\textbf{Student.} The claim is that a particle in a vacuum chamber falls ballistically below some pressure. Drag goes down smoothly as gas is pumped out, so I don't see where such a pressure could come from.

\textbf{Lecturer.} It comes from comparing two lengths. One is the fall height $H$. The other is the distance scale over which drag changes the motion. The pressure $p_c$ at which they are equal marks a crossover, and we shall bound the remaining effect of drag below it. Here are the premises.

\begin{enumerate}
\item The particle is a rigid, uncharged, non-rotating sphere of radius $a$ and density $\rho_p$, released at rest. Its surface has the uniform temperature $T$.
\item The gas is ideal, uniform and at rest, with pressure $p$, temperature $T$, molecular mass $m$ and a Maxwellian velocity distribution. The mean free path is much longer than $a$, so arriving molecules are taken as undisturbed by those that have left the sphere.
\item The particle's speed $v$ is small compared with $\sigma=\sqrt{kT/m}$. We keep terms of first order in $v/\sigma$.
\item A fraction $s$ of the molecules, independent of their incoming velocity, is re-emitted diffusely at temperature $T$. The rest reflects specularly.
\item Gravity $g$ is uniform. The forces are gravity and the average gas drag.
\end{enumerate}

\textbf{Student.} Why not take Stokes drag and save the trouble?

\textbf{Lecturer.} Stokes drag is derived from a continuum flow around the sphere. Premise 2 says that molecules arrive without having collided with those leaving, so we must add up individual impacts. Let $N=p/(kT)$ be the number density, $\rho=mN$ the gas density and
\begin{equation}
\bar c=\sqrt{\frac{8kT}{\pi m}}=\frac{4\sigma}{\sqrt{2\pi}}
\label{cbar}
\end{equation}
the mean molecular speed. Go to the frame of the particle, which moves with velocity $\mathbf v$ through the chamber. A molecule has velocity $\mathbf u$ in this frame and $\mathbf u+\mathbf v$ in the chamber. Hence
\begin{equation}
f(\mathbf u)=\frac{N}{(2\pi\sigma^2)^{3/2}}
e^{-|\mathbf u+\mathbf v|^2/(2\sigma^2)}
\simeq f_0(\mathbf u)\left(1-\frac{\mathbf u\cdot\mathbf v}{\sigma^2}\right),
\label{dist}
\end{equation}
where $f_0$ is the distribution at $\mathbf v=0$.

\textbf{Student.} And the sphere is curved. Don't you need to know where each molecule lands?

\textbf{Lecturer.} We treat one surface element first, then integrate over the sphere. A sphere is convex, so a molecule leaving one element cannot strike another. Let $\mathbf n$ be the outward normal, and split $\mathbf v=v_n\mathbf n+\mathbf v_t$ into normal and tangential parts. A molecule hits the element if its inward speed $w=-\mathbf u\cdot\mathbf n$ is positive, and the rate of hits carries a factor $w$. With the one-dimensional Gaussian $\phi(w)=e^{-w^2/(2\sigma^2)}/(\sqrt{2\pi}\,\sigma)$ we need three integrals:
\begin{equation}
\int_0^\infty\! w\phi\,dw=\frac{\sigma}{\sqrt{2\pi}},\quad
\int_0^\infty\! w^2\phi\,dw=\frac{\sigma^2}{2},\quad
\int_0^\infty\! w^3\phi\,dw=\frac{2\sigma^3}{\sqrt{2\pi}}.
\label{moments}
\end{equation}

The momentum delivered by arriving molecules, per unit area and time, is
\begin{equation}
\mathbf P_i=\int_{w>0}m\mathbf u\,w f\,d^3u .
\label{Pi}
\end{equation}
Its part of order zero is $-(p/2)\mathbf n$, because $mN\sigma^2/2=p/2$. This has the same strength everywhere on the sphere and cancels in the surface integral. The part of first order is
\begin{equation}
\mathbf P_i^{(1)}=-\frac{m}{\sigma^2}\int_{w>0}
\mathbf u(\mathbf u\cdot\mathbf v)\,w f_0\,d^3u .
\end{equation}
For the normal part of $\mathbf v$, the integral contains $w^3$ and gives $2N\sigma^3v_n\mathbf n/\sqrt{2\pi}$. For the tangential part, it contains the mean square $\sigma^2$ of one tangential component times the first integral in \eqref{moments}, which gives $N\sigma^3\mathbf v_t/\sqrt{2\pi}$. Mixed products average to zero because $f_0$ is even in the tangential components. With \eqref{cbar},
\begin{equation}
\mathbf P_i^{(1)}=-\frac{\rho\bar c}{4}(2v_n\mathbf n+\mathbf v_t)
=-\frac{\rho\bar c}{4}(\mathbf v+v_n\mathbf n).
\label{Pi1}
\end{equation}

\textbf{Student.} So the side of the sphere feels a drag as well, where the normal is perpendicular to the motion?

\textbf{Lecturer.} The arriving molecules exert one there: put $v_n=0$ in \eqref{Pi1}. Whether it survives depends on how they leave. Take specular reflection first. The tangential momentum is carried away again, and the normal momentum is reversed. The total force per area is therefore twice the normal part of $\mathbf P_i$, and its first-order part is
\begin{equation}
\mathbf P_{\rm spec}^{(1)}=2\left(\mathbf P_i^{(1)}\cdot\mathbf n\right)\mathbf n
=-\rho\bar c\,v_n\mathbf n .
\label{spec}
\end{equation}
On the sphere, symmetry makes the average of each squared component of $\mathbf n$ equal to $1/3$, and the averages of mixed products vanish. Thus
\begin{equation}
\oint v_n\mathbf n\,dA=\frac{4\pi a^2}{3}\mathbf v,
\qquad
\mathbf F_{\rm spec}=-\frac{4\pi}{3}a^2\rho\bar c\,\mathbf v .
\label{Fspec}
\end{equation}

\textbf{Student.} For diffuse emission, I would say that the molecules forget their direction. They leave symmetrically about the normal, so they give no recoil along the motion, and the drag should be smaller.

\textbf{Lecturer.} The symmetry about each normal is right. It removes the tangential recoil on an element, but a normal recoil remains. More molecules strike the front than the back, so more also leave the front, and their recoil opposes the motion. Let us count. The rate of arrival per area follows from \eqref{dist}. Since $\mathbf u\cdot\mathbf v=-wv_n$ after averaging over tangential velocities, the correction has a positive sign when $v_n>0$:
\begin{equation}
J=N\left(\int_0^\infty w\phi\,dw+\frac{v_n}{\sigma^2}\int_0^\infty w^2\phi\,dw\right)
=N\left(\frac{\bar c}{4}+\frac{v_n}{2}\right).
\label{flux}
\end{equation}
No molecules accumulate on the surface, so $J$ is also the rate of emission. Diffusely emitted molecules have an outward speed distribution proportional to $w\phi(w)$. The average normal momentum of one of them is
\begin{equation}
m\,\frac{\int_0^\infty w^2\phi\,dw}{\int_0^\infty w\phi\,dw}
=m\sigma\sqrt{\frac{\pi}{2}}=\frac{\pi}{4}m\bar c .
\label{recoil}
\end{equation}
The recoil force per area is $-J(\pi m\bar c/4)\mathbf n$. Its part of order zero cancels over the sphere. Its first-order part is $-(\pi/8)\rho\bar c\,v_n\mathbf n$, which integrates to $-(\pi/8)(4\pi a^2/3)\rho\bar c\,\mathbf v$.

We still have to add the momentum of arrival. Integrating \eqref{Pi1} over the sphere gives
\begin{equation}
\oint\mathbf P_i^{(1)}dA
=-\frac{\rho\bar c}{4}\left(4\pi a^2+\frac{4\pi a^2}{3}\right)\mathbf v
=-\frac{4\pi}{3}a^2\rho\bar c\,\mathbf v .
\label{arrival}
\end{equation}

\textbf{Student.} That is the whole specular force. So specular reflection contributes no net recoil?

\textbf{Lecturer.} Right, to this order the departure terms cancel when summed over the sphere, although they do not vanish on each element. Diffuse emission adds its recoil to \eqref{arrival}, which makes the drag larger. Weighting the two kinds of reflection by $1-s$ and $s$, we get the Epstein drag
\begin{equation}
\mathbf F=-\frac{4\pi}{3}a^2\rho\bar c
\left(1+\frac{\pi s}{8}\right)\mathbf v .
\label{epstein}
\end{equation}

\textbf{Student.} Fine. Now the pressure, please.

\textbf{Lecturer.} First a time. The particle's mass is $M=(4\pi/3)a^3\rho_p$. Measure depth $z$ downward from the release point and let $v=dz/dt$. Newton's law reads
\begin{equation}
\frac{dv}{dt}=g-\frac{v}{\tau},
\qquad
\tau=\frac{a\rho_p}{\rho\bar c\,(1+\pi s/8)} .
\label{motion}
\end{equation}
From $\rho=pm/(kT)$ and \eqref{cbar}, $\rho\bar c=p\sqrt{8m/(\pi kT)}$. Therefore
\begin{equation}
\tau=\frac{a\rho_p}{p\,(1+\pi s/8)}
\sqrt{\frac{\pi kT}{8m}} .
\label{tau}
\end{equation}
At fixed temperature, halving the pressure doubles the relaxation time $\tau$.

\textbf{Student.} Then why isn't the criterion simply that $\tau$ is long?

\textbf{Lecturer.} Long compared with what? Solve \eqref{motion} with $v=0$ and $z=0$ at $t=0$:
\begin{equation}
v=g\tau\left(1-e^{-t/\tau}\right),\qquad
z=g\tau^2\left(\frac{t}{\tau}-1+e^{-t/\tau}\right).
\label{solution}
\end{equation}
The speed follows from separating variables, and the depth follows by integrating the speed from zero. The length in front of the bracket is $g\tau^2$. Set $z=H$ and write $x=t/\tau$ for the scaled time of arrival:
\begin{equation}
x-1+e^{-x}=\frac{H}{g\tau^2}.
\label{arrivaltime}
\end{equation}
The left side increases for $x>0$, because its derivative is $1-e^{-x}$. Each value on the right thus fixes one time of arrival. The ratio $H/(g\tau^2)$ decides the character of the fall, and we define the crossover by
\begin{equation}
g\tau^2=H .
\label{criterion}
\end{equation}
Then $\tau=\sqrt{H/g}$. Solving \eqref{tau} for the pressure gives
\begin{equation}
p_c=\frac{a\rho_p}{1+\pi s/8}\sqrt{\frac{\pi gkT}{8mH}}
=\frac{\pi a\rho_p}{2(1+\pi s/8)}
\sqrt{\frac{gkT}{2\pi mH}} .
\label{pc}
\end{equation}
The two forms agree because $(\pi/2)^2/(2\pi)=\pi/8$.

\textbf{Student.} You chose the number one in \eqref{criterion}. I could have chosen $g\tau^2=2H$ and got another pressure. What does yours tell me about an actual fall?

\textbf{Lecturer.} The definition fixes a scale, and the motion then tells us how far below it we must go. Since $\tau$ is inversely proportional to $p$, introduce
\begin{equation}
q=\frac{p}{p_c}=\frac{1}{\tau}\sqrt{\frac{H}{g}},
\qquad q^2=\frac{H}{g\tau^2}.
\label{q}
\end{equation}
We compare the kinetic energy at depth $H$ with its free-fall value $MgH$. Because $dv/dt=v\,dv/dz$, integration of \eqref{motion} over depth gives
\begin{equation}
\frac{v^2(z)}{2}=gz-\frac{1}{\tau}\int_0^z v(z')\,dz' .
\label{energy}
\end{equation}
The speed is nowhere negative, as \eqref{solution} shows, so $v(z)\le\sqrt{2gz}$. Let $L$ be the fraction of the free-fall energy that the gas removes. Dividing the drag term in \eqref{energy} by $gH$ at $z=H$,
\begin{equation}
L=\frac{1}{gH\tau}\int_0^H v\,dz
\le\frac{\sqrt{2g}}{gH\tau}\int_0^H\sqrt z\,dz
=\frac{2\sqrt2}{3}\,q\equiv\eta .
\label{upper}
\end{equation}

\textbf{Student.} An upper bound could be much too pessimistic. Perhaps the true loss is far smaller, and you would make me pump for nothing.

\textbf{Lecturer.} Then let us bound it from below. Apply \eqref{upper} to a depth $z<H$ instead of $H$. The bound on the lost fraction becomes $\eta\sqrt{z/H}$, which is at most $\eta$. For $\eta<1$ this means $v(z)\ge\sqrt{2gz}\,\sqrt{1-\eta}$. Put this speed into the integral for $L$:
\begin{equation}
\eta\sqrt{1-\eta}\le L\le\eta,
\qquad \eta=\frac{2\sqrt2}{3}\frac{p}{p_c}<1 .
\label{bounds}
\end{equation}
As $p/p_c$ tends to zero, the ratio $L/\eta$ tends to one. The lost energy fraction is then proportional to pressure, and the bound is not pessimistic at leading order.

\textbf{Student.} That covers the speed. Could the particle still arrive late?

\textbf{Lecturer.} Integrate \eqref{motion} over time. With $v_H$ the arrival speed and $t_H$ the arrival time, $v_H=gt_H-H/\tau$. Since $v_H\le\sqrt{2gH}$ and the free-fall time is $t_0=\sqrt{2H/g}$,
\begin{equation}
1\le\frac{t_H}{t_0}\le1+\frac{q}{\sqrt2}.
\label{time}
\end{equation}
The lower limit holds because the speed at every depth is at most the free-fall speed. Both the arrival speed and the arrival time therefore approach their free-fall values as $p/p_c\to0$. This is the precise meaning of an almost free fall well below $p_c$.

\textbf{Student.} And if I stop exactly at $p_c$?

\textbf{Lecturer.} Then \eqref{arrivaltime} becomes $x-1+e^{-x}=1$. Call its positive root $x_1$. Since $e^{-x_1}=2-x_1$, the arrival speed is $g\tau(x_1-1)$, while free fall would give $\sqrt{2gH}=\sqrt2\,g\tau$. The lost fraction is
\begin{equation}
L(p_c)=1-\frac{(x_1-1)^2}{2}.
\label{atpc}
\end{equation}
We shall evaluate it in a moment. On the other side, far above $p_c$, \eqref{arrivaltime} gives $x=q^2+1-e^{-x}>q^2$. The arrival speed then lies between $g\tau(1-e^{-q^2})$ and $g\tau$, so the particle arrives near its terminal speed, provided the premises still hold at that pressure.

The plot below shows the lost fraction $L$ at depth $H$ against $p/p_c$, together with the upper bound $\eta$; in these scaled variables no other parameter has to be fixed. Well below $p_c$ the loss follows the straight line of the bound, in proportion to pressure. Around $p_c$ it bends away from that line, and far above $p_c$ it levels off as nearly all the free-fall energy is lost.

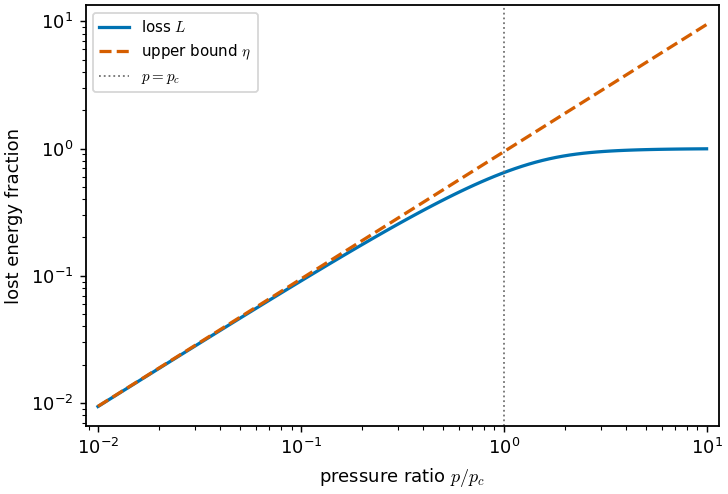

\textbf{Student.} If I want a working pressure, then, I should name the energy loss I accept.

\textbf{Lecturer.} Yes. For an accepted fraction $\varepsilon<1$, the upper bound \eqref{upper} guarantees $L\le\varepsilon$ if
\begin{equation}
p\le p_\varepsilon=\frac{3\varepsilon}{2\sqrt2}\,p_c .
\label{tolerance}
\end{equation}
The factor $a\rho_p$ in \eqref{pc} also settles which particles need the better vacuum. At equal density and equal $s$, half the radius means half the pressure.

\textbf{Student.} And a taller chamber?

\textbf{Lecturer.} It needs a lower pressure, since $p_c\propto H^{-1/2}$. The longer fall gives drag more time to act.

\textbf{Student.} Let me have numbers for a steel particle in a transfer chamber.

\textbf{Lecturer.} We take a model steel sphere with a diameter of 2 $\mu$m, so $a=1$ $\mu$m, and an assumed density of 8000 kg/m$^3$. It falls 1 m in nitrogen at 295 K, with a molecular mass of 28.0 amu and $g=9.81$ m/s$^2$. We assume a diffuse fraction $s=0.9$. Equation \eqref{pc} gives
\begin{equation}
p_c=3.43\ {\rm Pa}.
\end{equation}

\textbf{Student.} Before I believe that, do the premises hold there?

\textbf{Lecturer.} Check them in turn. For hard-sphere molecules of an assumed diameter $d=0.37$ nm, kinetic theory gives the mean free path $\lambda=kT/(\sqrt2\,\pi d^2p)$ in an equilibrium gas. At $p_c$ it is 1.95 mm, more than a thousand times the radius, and it grows as the pressure falls. The free-fall speed at the floor is 4.43 m/s. This bounds the particle's speed and is 0.0150 times $\sigma$. Both small ratios required by the premises are therefore small in this model.

At $p_c$ the root is $x_1=1.841$, and \eqref{atpc} gives a loss of 64.6\% of the free-fall energy. The fall takes 0.588 s instead of 0.452 s.

\textbf{Student.} So at $p_c$ itself the fall is not nearly free. What if I accept a loss of 5\%?

\textbf{Lecturer.} Then \eqref{tolerance} gives $p_\varepsilon=0.182$ Pa. Solving \eqref{arrivaltime} at that pressure gives an energy loss of 4.91\%, inside the bounds \eqref{bounds}, and a fall time of 0.457 s. For this model particle and this tolerance, a chamber at or below $p_\varepsilon$ gives the ballistic fall you asked about.